# Limits and scaling of the quantum Cramér-Rao bound for an optical phase

## Model and dimensionless groups

A Mach-Zehnder interferometer with balanced beam splitters is described by two modes $a$ and $b$ of one angular frequency $\omega=2\pi c/\lambda$. The Schwinger operators

$$J_x=\frac{a^\dagger b+b^\dagger a}{2},\qquad J_y=\frac{a^\dagger b-b^\dagger a}{2i},\qquad J_z=\frac{a^\dagger a-b^\dagger b}{2}$$

obey $[J_x,J_y]=iJ_z$ and its cyclic permutations, and the states of $N$ photons form a spin $j=N/2$. The arms receive phases $\pm\phi/2$, so the state becomes $\rho_\phi=e^{-i\phi G}\rho\,e^{i\phi G}$, with $G=J_z$ of the arm modes. The first beam splitter is a quarter turn about the $x$ axis, in the sense that makes $G=J_y$ in terms of the input modes. The second undoes this turn, so the whole interferometer acts as $e^{-i\phi J_y}$. A phase uncertainty $\delta\phi$ corresponds to a path uncertainty $\delta x=\lambda\,\delta\phi/2\pi$.

Let a beam of power $P$ be used for a time $\tau$ in surroundings at temperature $T$. The six quantities $P,\tau,\lambda,k_BT,\hbar,c$ contain three base dimensions and therefore form three independent groups:

$$\bar N=\frac{P\tau}{\hbar\omega},\qquad \theta=\frac{\hbar\omega}{k_BT},\qquad \omega\tau .$$

The single-frequency description takes $\omega\tau\gg1$ as a premise, and $\tau$ then enters through the energy $P\tau$. The arm transmission $\eta$ and a squeezing parameter $r$ are further pure numbers. Because $\phi$ is itself dimensionless, dimensional analysis allows any function $\delta\phi(\bar N,\theta,\eta,r)$. The exponents must come from the statistics of the state.

The numerical setting is a Nd:YAG beam, modelled as a coherent state, with $P$ = 1 mW, $\tau$ = 1 ms and $\lambda$ = 1064 nm, at $T$ = 300 K. The photon energy is 1.17 eV, so that $\bar N$ = 5.36 × 10¹², $\theta$ = 45.1 and $\omega\tau$ = 1.77 × 10¹².

## The bound

Define the Hermitian operator $L$ by $\partial_\phi\rho_\phi=(L\rho_\phi+\rho_\phi L)/2$. A measurement has positive operators $E_k$ that sum to the identity, and outcome $k$ yields the estimate $\hat\phi_k$. We require local unbiasedness: $\langle\hat\phi\rangle=\phi$ and $\partial_\phi\langle\hat\phi\rangle=1$ at the operating point. The Cauchy-Schwarz inequality then gives

$$1=\Big[\sum_k(\hat\phi_k-\phi)\,\mathrm{Re}\,\mathrm{Tr}(\rho_\phi E_kL)\Big]^2\le \mathrm{Var}(\hat\phi)\,\mathrm{Tr}(\rho_\phi L^2).$$

The last factor is the quantum Fisher information $F_Q$. For $M$ independent copies the operators $L$ add, and each has zero mean, so

$$\delta\phi^2\equiv\mathrm{Var}(\hat\phi)\ge\frac{1}{MF_Q}.\tag{1}$$

We take $M=1$ unless the light is explicitly divided into several probes.

In the eigenbasis of $\rho_\phi$, with eigenvalues $p_i$, the derivative has elements $i(p_i-p_j)G_{ij}$. Hence $L_{ij}=2i(p_i-p_j)G_{ij}/(p_i+p_j)$, where the prefactor $i$ is the imaginary unit, and

$$F_Q=2\sum_{p_i+p_j>0}\frac{(p_i-p_j)^2}{p_i+p_j}\,|G_{ij}|^2 .\tag{2}$$

This does not depend on $\phi$. For a pure state the contributing pairs join the occupied vector to its orthogonal complement, and $F_Q=4\,\mathrm{Var}(G)$. For a mixed state, $(p_i-p_j)^2\le(p_i+p_j)^2$ gives $F_Q\le4\langle G^2\rangle$. Subtracting $\langle G\rangle$ from $G$ leaves (2) unchanged, so $F_Q\le4\,\mathrm{Var}(G)$.

## Photon number

Consider first a lossless interferometer with the Fock input $|n_a,n_b\rangle$. This is a spin state with $j=N/2$ and $m=(n_a-n_b)/2$, in which $\langle J_y\rangle=0$ and $\langle J_y^2\rangle=[j(j+1)-m^2]/2$. Therefore

$$F_Q=N+2n_an_b .\tag{3}$$

**One port.** With $n_b=0$, $F_Q=N$. More generally, any pure state in port $a$ with vacuum in port $b$ has $\langle J_y\rangle=0$ and $4\langle J_y^2\rangle=\langle a^\dagger a\rangle$. Its information is $\bar N$, whatever its photon statistics. This is the shot-noise limit,

$$\delta\phi\ge\sqrt{\frac{\hbar\omega}{P\tau}},\qquad \delta x\ge c\sqrt{\frac{\hbar}{\omega P\tau}} .$$

**Both ports.** Equation (3) reads $F_Q/N=1+2n_b-2n_b^2/N$. For $n_b\ll N$ the information is multiplied by $1+2n_b$, so the departure from shot noise begins with the first photon in the second port. For even $N$ the maximum is at the twin Fock state $n_a=n_b=N/2$:

$$F_Q=\frac{N(N+2)}{2},\qquad F_Q^{-1/2}=\frac{\sqrt2}{N}\Big(1-\frac1N+\dots\Big).$$

The linear and quadratic terms of $F_Q$ are equal at $N=2$.

**The ceiling.** At fixed $N$ the spectrum of $G$ lies between $-N/2$ and $N/2$, so $F_Q\le N^2$. The NOON state $(|N,0\rangle+|0,N\rangle)/\sqrt2$ of the arm modes reaches this value. With $N=\bar N$ we obtain the Heisenberg limit,

$$\delta\phi\ge\frac{\hbar\omega}{P\tau},\qquad \delta x\ge\frac{\hbar c}{P\tau},$$

in which the path uncertainty is independent of wavelength.

**Repetitions.** Divide the light into $M$ probes of $N=\bar N/M$ photons. One-port probes give $MF_Q=\bar N$ for any division. NOON probes give $MF_Q=N\bar N=\bar N^2/M$. At fixed power and fixed probe size, the bound thus falls as $\tau^{-1/2}$. A fall as $\tau^{-1}$ requires the size of each probe to grow in proportion to $\tau$.

## Temperature

Keep the interferometer lossless. Let port $a$ carry a coherent state of real amplitude $\alpha$, with $\alpha^2=\bar N$, and port $b$ a thermal state with $p_n=(1-e^{-\theta})e^{-n\theta}$ and mean occupation $n_T=1/(e^\theta-1)$. Writing $a=\alpha+a'$ gives

$$G=\frac{\alpha(b-b^\dagger)}{2i}+\frac{a'^\dagger b-b^\dagger a'}{2i}.$$

The eigenvectors of $\rho$ are the number states $|k,n\rangle$ of $a'$ and $b$, with weight $p_n$ for $k=0$ and zero otherwise. The first term of $G$ joins $|0,n\rangle$ to $|0,n+1\rangle$ with squared element $\alpha^2(n+1)/4$. The second joins $|0,n\rangle$ to $|1,n-1\rangle$ with squared element $n/4$. Each pair occurs twice in (2), so

$$F_Q=\bar N\sum_n(n+1)\frac{(p_n-p_{n+1})^2}{p_n+p_{n+1}}+\sum_n np_n=\bar N\tanh\frac\theta2+n_T .\tag{4}$$

The laser term has the limits

$$\bar N\tanh\frac\theta2=\begin{cases}\bar N\,(1-2e^{-\theta}+\dots), & \theta\gg1,\\[4pt] \dfrac{P\tau}{2k_BT}\Big(1-\dfrac{\theta^2}{12}+\dots\Big), & \theta\ll1 .\end{cases}$$

On the hot side $\hbar$ drops out of the leading term, and $2k_BT$ replaces the photon energy. The crossover, defined by a halving of the laser term, lies at $\theta=\ln3$. For large $\bar N$ there is a second crossover at $\theta\simeq\sqrt{2/\bar N}$, below which the thermal photons, with $n_T\simeq1/\theta$, supply more information than the laser.

In the setting, the relative correction $2e^{-\theta}$ is 5.31 × 10⁻²⁰. The first crossover would need a temperature of 1.23 × 10⁴ K at the given wavelength, or a wavelength of 43.7 µm at the given temperature. From here on we set $n_T=0$.

## Loss

Let each arm transmit a fraction $\eta$, with the remainder coupled by a beam splitter to an environment mode in vacuum. Define

$$\epsilon=\frac{1-\eta}{\eta}.$$

Take a pure input with mean total photon number $\bar N$ and lossless information $F_0=4\,\mathrm{Var}(J_z)$, where $J_z$ now refers to the arms. Given arm populations $n_a$ and $n_b$, the lost numbers $l_a$ and $l_b$ are independent and binomial, with means $(1-\eta)n_{a,b}$ and variances $\eta(1-\eta)n_{a,b}$.

Loss commutes with the phase shift, so the phase may be applied to the surviving photons. Their generator is $m-(l_a-l_b)/2$, with $m=(n_a-n_b)/2$. Adding a multiple of $l_a-l_b$ rotates the environment and leaves the state of the light unchanged. For any real $\kappa$, the operator

$$K=m-\frac\kappa2(l_a-l_b)$$

therefore generates a family of pure joint states with the correct reduced state. By the monotonicity theorem, discarding the environment cannot increase the quantum Fisher information. The information $F_\eta$ of the light is thus at most $4\,\mathrm{Var}(K)$, and the law of total variance gives

$$F_\eta\le[1-\kappa(1-\eta)]^2F_0+\kappa^2\eta(1-\eta)\bar N .$$

The minimum lies at $\kappa=F_0/[(1-\eta)F_0+\eta\bar N]$ and yields

$$\frac1{F_\eta}\ge\frac1{F_0}+\frac{\epsilon}{\bar N}.\tag{5}$$

A coherent input stays coherent, has $F_\eta=\eta\bar N$, and satisfies (5) with equality.

At fixed $N$, the ceiling $F_0\le N^2$ turns (1) and (5) into

$$\delta\phi\ge\frac{\sqrt{1+\epsilon N}}{N}=\begin{cases}\dfrac1N\Big(1+\dfrac{\epsilon N}{2}+\dots\Big), & \epsilon N\ll1,\\[8pt] \sqrt{\dfrac\epsilon N}\Big(1+\dfrac1{2\epsilon N}+\dots\Big), & \epsilon N\gg1 .\end{cases}$$

The controlling variable is $\epsilon N$, and the crossover lies at $N_c=1/\epsilon$. Any nonzero loss restores the exponent $-1/2$ of the bound at large $N$.

Dropping $1/F_0$ in (5) gives $F_\eta\le\bar N/\epsilon$. This is linear in $\bar N$, so it extends to mixed inputs by the convexity of $F_Q$, and to any division into independent probes by additivity. It sets the loss floor

$$\delta\phi\ge\sqrt{\epsilon/\bar N}.\tag{6}$$

No state can improve on the coherent value $1/\sqrt{\eta\bar N}$ by more than a factor $(1-\eta)^{-1/2}$. For strong loss this factor is $1+\eta/2+\dots$, and it diverges as $\eta\to1$.

For an assumed transmission $\eta$ = 0.9, the model has $N_c$ = 9.0 and a greatest possible improvement of 3.16. Over the given time, $N_c$ photons correspond to a power of 1.68 × 10⁻¹⁵ W. To bring the full beam to the crossover, $\epsilon$ would have to be as small as 1.87 × 10⁻¹³.

The plot below shows the bound $\sqrt{1+\epsilon N}/N$ against photon number at $\eta$ = 0.9, with its two asymptotes and the value for a coherent input of the same mean photon number. The bound starts near the Heisenberg limit and bends over to the loss floor around $N_c$ = 9.0, where the asymptotes cross. At large $N$ it runs parallel to the coherent line, so the possible improvement saturates at the factor 3.16.

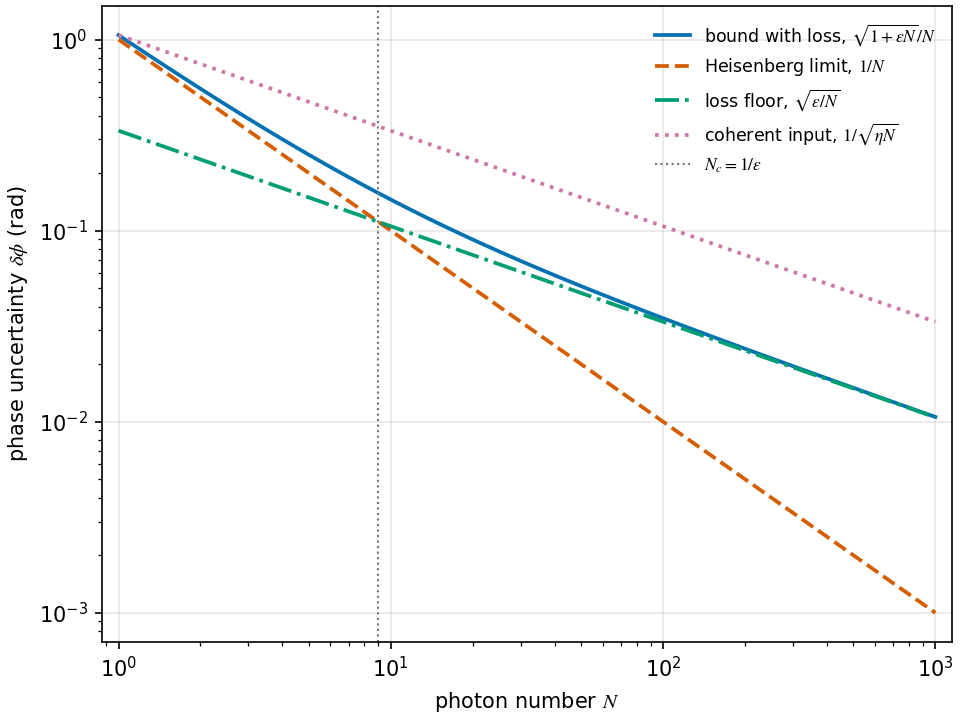

**NOON probes with loss.** All $N$ photons survive with probability $\eta^N$. A lost photon identifies the occupied arm and leaves a state independent of $\phi$, so (2) gives $F_\eta=\eta^NN^2$. Dividing the light into such probes gives $MF_\eta=\bar NN\eta^N$. For $\eta>1/e$ and continuous $N$, the maximum lies at $N_*=1/\ln(1+\epsilon)$, where

$$MF_\eta=\frac{\bar N}{e\ln(1+\epsilon)}=\frac{\bar N}{e\,\epsilon}\Big(1+\frac\epsilon2+\dots\Big).$$

At small loss the best probe size is thus close to $N_c$, and the information falls short of $\bar N/\epsilon$ by a factor $e$. The assumed transmission gives $N_*$ = 9.49.

## Squeezing

Let port $a$ carry a coherent state of real amplitude $\alpha$, and port $b$ a squeezed vacuum with $\langle b\rangle=0$, $\langle b^\dagger b\rangle=n=\sinh^2r$ and $\langle b^2\rangle=-\sinh r\cosh r$. The total $\bar N=\alpha^2+n$ is held fixed, with $n<\bar N/2$. For the input modes $\langle J_x\rangle=\langle J_y\rangle=0$, and expanding the squares gives

$$F_0=4\langle J_y^2\rangle=\alpha^2e^{2r}+n,\qquad 4\langle J_x^2\rangle=\alpha^2e^{-2r}+n .$$

Now measure the difference $D$ of the output photon counts. Without loss, $D=2(J_z\cos\phi-J_x\sin\phi)$ in terms of the input operators. Equal losses commute with the second beam splitter and thin the counts binomially. At $\phi=\pi/2$ the mean of $D$ vanishes, its slope is $-\eta(\alpha^2-n)$, and its variance is $4\eta^2\langle J_x^2\rangle+\eta(1-\eta)\bar N$. Adding $D$ divided by the slope to $\pi/2$ gives a locally unbiased estimate with variance

$$V=\frac{(\bar N-n)e^{-2r}+n+\epsilon\bar N}{(\bar N-2n)^2}.\tag{7}$$

Equations (1) and (5) bracket the quantum bound:

$$\frac1{F_0}+\frac\epsilon{\bar N}\le\frac1{F_\eta}\le V .$$

At $r=0$ both ends equal $1/(\eta\bar N)$, so photon counting attains the bound for coherent light. At fixed $r$, expansion in $n/\bar N$ gives

$$\bar NV=\epsilon+e^{-2r}+\frac n{\bar N}\big(1+4\epsilon+3e^{-2r}\big)+\dots\tag{8}$$

The lower end, multiplied by $\bar N$, is $\epsilon+e^{-2r}+(n/\bar N)e^{-2r}(1-e^{-2r})+\dots$. The two expansions differ by $(n/\bar N)[(1+e^{-2r})^2+4\epsilon]$. Counting therefore attains the quantum bound as $\bar N\to\infty$ at fixed $r$, with $\delta\phi^2=(e^{-2r}+\epsilon)/\bar N$.

Since $e^{-2r}=(\sqrt{1+n}-\sqrt n)^2$, the squeezing term has the limits

$$e^{-2r}=\begin{cases}1-2\sqrt n+2n+\dots, & n\ll1,\\[4pt] \dfrac1{4n}\Big(1-\dfrac1{2n}+\dots\Big), & n\gg1 .\end{cases}$$

For $\epsilon<1$ it equals the loss term at $n_c=(1-\epsilon)^2/4\epsilon$, which is 1.78 photons for the assumed transmission. Beyond this crossover, further squeezing can lower the leading-order variance by at most a factor of 2.

For $1\ll n\ll\bar N$, equation (8) becomes $\bar NV\simeq\epsilon+1/4n+(1+4\epsilon)n/\bar N$. Its minimum is

$$\bar NV\simeq\epsilon+\sqrt{\frac{1+4\epsilon}{\bar N}}\qquad\text{at}\qquad n=\frac12\sqrt{\frac{\bar N}{1+4\epsilon}} .$$

For $\epsilon\ll\bar N^{-1/2}$ this estimator reaches $\delta\phi\simeq\bar N^{-3/4}$. For $\epsilon\gg\bar N^{-1/2}$ it approaches the floor (6), which is therefore asymptotically attainable. In the setting, the crossover between these regimes lies at $\epsilon$ of about 4.32 × 10⁻⁷.

## Numbers for the setting

Every row below uses the same energy $P\tau$. The rows with loss are results of the model with the assumed $\eta$, and the squeezed row uses an assumed factor $e^{2r}$ = 10. That row gives $\sqrt V$ from (7), and the others give lower bounds.

| Input | Transmission | Expression | $\delta\phi$ (rad) | $\delta x$ (m) |
|---|---|---|---|---|
| One port | 1 | $\bar N^{-1/2}$ | 4.32 × 10⁻⁷ | 7.32 × 10⁻¹⁴ |
| Twin Fock | 1 | $[\bar N(\bar N+2)/2]^{-1/2}$ | 2.64 × 10⁻¹³ | 4.47 × 10⁻²⁰ |
| Single NOON state | 1 | $\bar N^{-1}$ | 1.87 × 10⁻¹³ | 3.16 × 10⁻²⁰ |
| Coherent | 0.9 | $(\eta\bar N)^{-1/2}$ | 4.55 × 10⁻⁷ | 7.71 × 10⁻¹⁴ |
| NOON probes, $N$ = 9 | 0.9 | $(\bar NN\eta^N)^{-1/2}$ | 2.31 × 10⁻⁷ | 3.92 × 10⁻¹⁴ |
| Coherent and squeezed | 0.9 | $\sqrt V$ | 1.99 × 10⁻⁷ | 3.36 × 10⁻¹⁴ |
| Loss floor, any state | 0.9 | $(\epsilon/\bar N)^{1/2}$ | 1.44 × 10⁻⁷ | 2.44 × 10⁻¹⁴ |

The loss floor exceeds the lossless Heisenberg limit by the factor $\sqrt{\epsilon\bar N}$ = 7.71 × 10⁵. The squeezed input places a mean of 2.02 photons in the second port, and the two ends of its bracket differ by a relative amount of 3.0 × 10⁻¹². Its phase uncertainty is smaller than the bound for the best division into equal NOON probes, and lies a factor 1.38 above the floor that holds for every state of this energy.